# Leakage runaway in a liquid-cooled accelerator after partial loss of flow

## Problem

An accelerator die is cooled by a cold plate whose pump loses part of its flow. The die and the base of the cold plate form one isothermal node at temperature $T$. Coolant enters at the fixed temperature $T_a$, mixes fully in the cold-plate chamber and leaves at the chamber temperature. All heat leaves through the coolant. The flow fraction $f$ is the actual flow divided by the full flow, so $f=1$ before the fault.

The operating conditions are:

- coolant inlet temperature $T_a$ = 310 K
- dynamic power $P_d$ = 600 W, independent of temperature
- highest permitted node temperature $T_m$ = 380 K
- reduced flow fractions $f$ = 0.4 and $f$ = 0.2

The model parameters are all assumed:

- leakage power at $T=T_a$: $P_0$ = 40 W
- exponential leakage coefficient: $b$ = 0.02 K⁻¹
- thermal resistance from node to chamber coolant, independent of flow: $R_s$ = 0.04 K/W
- heat-capacity rate of the coolant at full flow (mass flow times specific heat): $G$ = 50 W/K
- heat capacity of the node: $C$ = 200 J/K

With the rise $u=T-T_a$, the total power is

$$P(u)=P_d+P_0e^{bu}.$$

Heat storage in the coolant is left out of the model, and the specific heat of the coolant is constant.

Find:

1. the steady temperature at full flow;
2. the steady temperature at $f$ = 0.4;
3. the flow fraction below which no steady state exists at the full dynamic power, and the flow fraction needed to respect $T_m$;
4. for a sudden drop from full flow to $f$ = 0.2, the time until $T_m$ is reached at unreduced dynamic power, and the dynamic power that then holds the node at $T_m$.

## Result

The resistance from node to coolant inlet is

$$R(f)=R_s+\frac{1}{fG}.$$

Define the dimensionless number

$$z=bRP_0\,e^{bRP_d}.$$

For $z<1/e$ there is one stable steady rise,

$$u=RP_d-\frac{W_0(-z)}{b},$$

where $W_0$ is the principal branch of the Lambert function, defined by $We^W=x$ with $W\ge-1$. At $z=1/e$ the steady state is marginal and lies at $u=RP_d+1/b$. For $z>1/e$ there is no steady state.

The answers are:

1. At full flow, $T$ = 351.5 K.
2. At $f$ = 0.4, $T$ = 378.0 K, which is below $T_m$.
3. Steady operation ends at $f$ = 0.266. The temperature limit already requires $f$ = 0.386.
4. At $f$ = 0.2, the node reaches $T_m$ after 17.8 s. A dynamic power of 337.8 W holds it there.

## Derivation

### Thermal resistance

Let $Q$ be the heat flow into the coolant and $T_c$ the chamber temperature. Then

$$T-T_c=R_sQ,\qquad T_c-T_a=\frac{Q}{fG}.$$

Adding the two equations gives $u=R(f)\,Q$ with the stated $R(f)$.

### Steady states

The energy balance of the node is

$$C\frac{du}{dt}=F(u),\qquad F(u)=P_d+P_0e^{bu}-\frac{u}{R}.$$

A steady state satisfies $u=RP_d+RP_0e^{bu}$. Let $g=b(u-RP_d)$, which is $b$ times the part of the rise caused by leakage. Substitution gives

$$g=bRP_0e^{bRP_d}e^{g}=ze^{g},\qquad\text{so}\qquad (-g)e^{-g}=-z.$$

Therefore $-g$ is a real Lambert function of $-z$. The function $ge^{-g}$ rises from 0 at $g=0$ to $1/e$ at $g=1$, then falls towards 0. This leaves three cases:

- For $0<z<1/e$ there are two steady states, one with $g<1$ and one with $g>1$.
- For $z=1/e$ there is one, with $g=1$ and hence $u=RP_d+1/b$.
- For $z>1/e$ there is none.

### Stability

At a steady state, $bRP_0e^{bu}=g$, so

$$F'(u)=bP_0e^{bu}-\frac1R=-\frac{1-g}{R}.$$

A small disturbance decays if $F'<0$, that is, if $g<1$. This selects $g=-W_0(-z)$ and proves the formula for $u$. The state with $g>1$ is unstable.

At $z=1/e$ the convex function $F$ touches zero from above. The node then approaches the steady state from below but moves away from it after any upward disturbance. For $z>1/e$, $F$ has a positive minimum, so the temperature in the model rises without bound.

### Limiting resistance

Setting $z=1/e$ and multiplying by $P_d/P_0$ gives

$$(bRP_d)\,e^{bRP_d}=\frac{P_d}{eP_0}.$$

The right side is positive, so there is one real solution:

$$R_{\max}=\frac{1}{bP_d}W_0\!\left(\frac{P_d}{eP_0}\right).$$

Because $z$ increases with $R$, a stable state exists for $R<R_{\max}$. If $R_{\max}>R_s$, the corresponding flow condition is

$$f>f_{\min}=\frac{1}{G(R_{\max}-R_s)}.$$

## Numerical solution

### 1. Full flow

The resistance is $R$ = 0.04 K/W + 1/(50 W/K) = 0.0600 K/W. The rise due to dynamic power alone is

$RP_d$ = (0.0600 K/W)(600 W) = 36 K.

The units of $bRP_0$ are K⁻¹ · K/W · W, so $z$ is a pure number. Its value is 0.0986, below $1/e$ = 0.368. With $W_0(-z)$ = −0.110,

$u$ = 36 K + 0.110/(0.02 K⁻¹) = 41.5 K.

The node temperature is $T=T_a+u$ = 351.5 K.

### 2. Reduced flow, $f$ = 0.4

The resistance is now

$R$ = 0.04 K/W + 1/(0.4 × 50 W/K) = 0.0900 K/W.

This gives $RP_d$ = 54 K, $z$ = 0.212 and $W_0(-z)$ = −0.281. Since $z<1/e$, the stable rise exists:

$u$ = 54 K + 0.281/(0.02 K⁻¹) = 68.0 K.

Thus $T$ = 378.0 K, below the permitted 380 K.

The power balance confirms the root. The leakage is $P_0e^{bu}$ = 156 W and the total power is 756 W. Multiplication by $R$ returns a rise of 68.0 K.

### 3. Flow limits at full dynamic power

The argument of the Lambert function is $P_d/(eP_0)$ = 5.52, and its value is 1.38. Hence

$R_{\max}$ = 1.38/[(0.02 K⁻¹)(600 W)] = 0.115 K/W.

The limiting flow fraction is

$f_{\min}$ = 1/[(50 W/K)(0.115 K/W − 0.04 K/W)] = 0.266.

At this limit the rise is

$u=R_{\max}P_d+1/b$ = 69.2 K + 50 K = 119 K,

which corresponds to $T$ = 429.2 K. This is above $T_m$, so the temperature limit is the stricter condition.

To find the flow that meets it, set $u_m=T_m-T_a$ = 70 K. The steady balance gives

$$R_m=\frac{u_m}{P_d+P_0e^{bu_m}}.$$

The total power at $u_m$ is 762 W, so $R_m$ = 0.0918 K/W. The corresponding value of $g$ is $bR_mP_0e^{bu_m}$ = 0.298, below 1, which places this state on the stable branch. The required flow is

$f_m=1/[G(R_m-R_s)]$ = 0.386.

More flow gives a lower temperature. Differentiating $u=RP(u)$ along the stable branch yields

$$\frac{du}{dR}=\frac{P}{1-g}>0,$$

while $R$ decreases as $f$ increases. At full dynamic power the permitted range is therefore $f\ge f_m$.

### 4. Sudden drop to $f$ = 0.2

The resistance becomes $R$ = 0.140 K/W, larger than $R_{\max}$. Correspondingly, $z$ = 0.601 exceeds $1/e$. No steady state exists at the full dynamic power, and the node heats continuously.

The total power $P(u)$ is compared with the heat removal $u/R$ at four flow fractions, with $P_d$ = 600 W, $P_0$ = 40 W, $b$ = 0.02 K⁻¹, $R_s$ = 0.04 K/W and $G$ = 50 W/K held fixed. At $f$ = 0.4 the removal line crosses the power curve twice, first at the stable steady state and then at the unstable one. At $f_{\min}$ the line only touches the curve, and at $f$ = 0.2 it stays below it throughout.

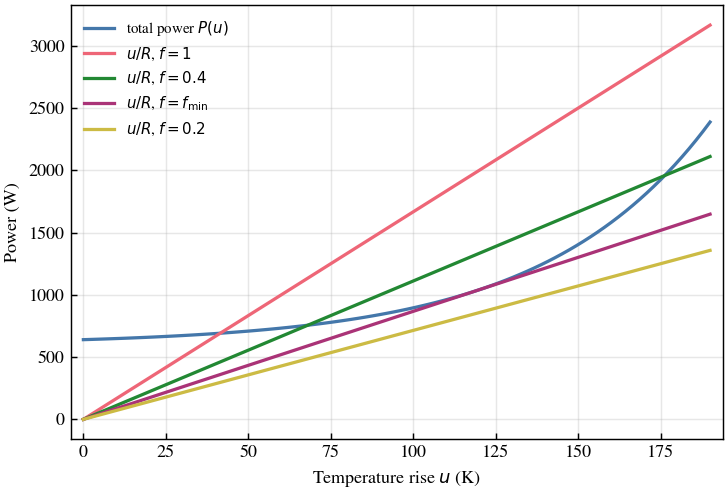

The node temperature is continuous at the moment of the flow loss, so the initial rise is the full-flow value $u_1$ = 41.5 K. Separating the energy balance gives the time to reach $u_m$:

$$t_m=C\int_{u_1}^{u_m}\frac{du}{P_d+P_0e^{bu}-u/R}.$$

The quantity $C\,du/F$ has units (J/K) · K/W = s. With $y=bu$, the integral becomes

$$t_m=RC\int_{bu_1}^{bu_m}\frac{dy}{bRP_d+bRP_0e^y-y}.$$

Here $RC$ = 28 s and the dimensionless integral is 0.634. Their product is $t_m$ = 17.8 s.

To hold the node at $u_m$, the dynamic power must be reduced to

$$P_{d,m}=\frac{u_m}{R}-P_0e^{bu_m}.$$

The two terms are 500.0 W and 162.2 W, so $P_{d,m}$ = 337.8 W. At this state $g=bRP_0e^{bu_m}$ = 0.454, below 1, so it is stable.

With the reduced power, $F(u_m)=0$ and $F'(u_m)<0$. Convexity then gives $F(u)>0$ for every $u<u_m$. If the reduction is made no later than $t_m$, the node approaches $T_m$ from below and does not exceed it.

The runaway limit at this flow follows from $\ln(bRP_0)+bRP_d=-1$:

$$P_{d,\lim}=-\frac{1+\ln(bRP_0)}{bR}.$$

Its value is 424.7 W. Dynamic power between $P_{d,m}$ and $P_{d,\lim}$ still has a stable steady state, but one hotter than $T_m$. Preventing runaway and respecting the temperature limit are thus two separate conditions, and the second sets the permitted power here.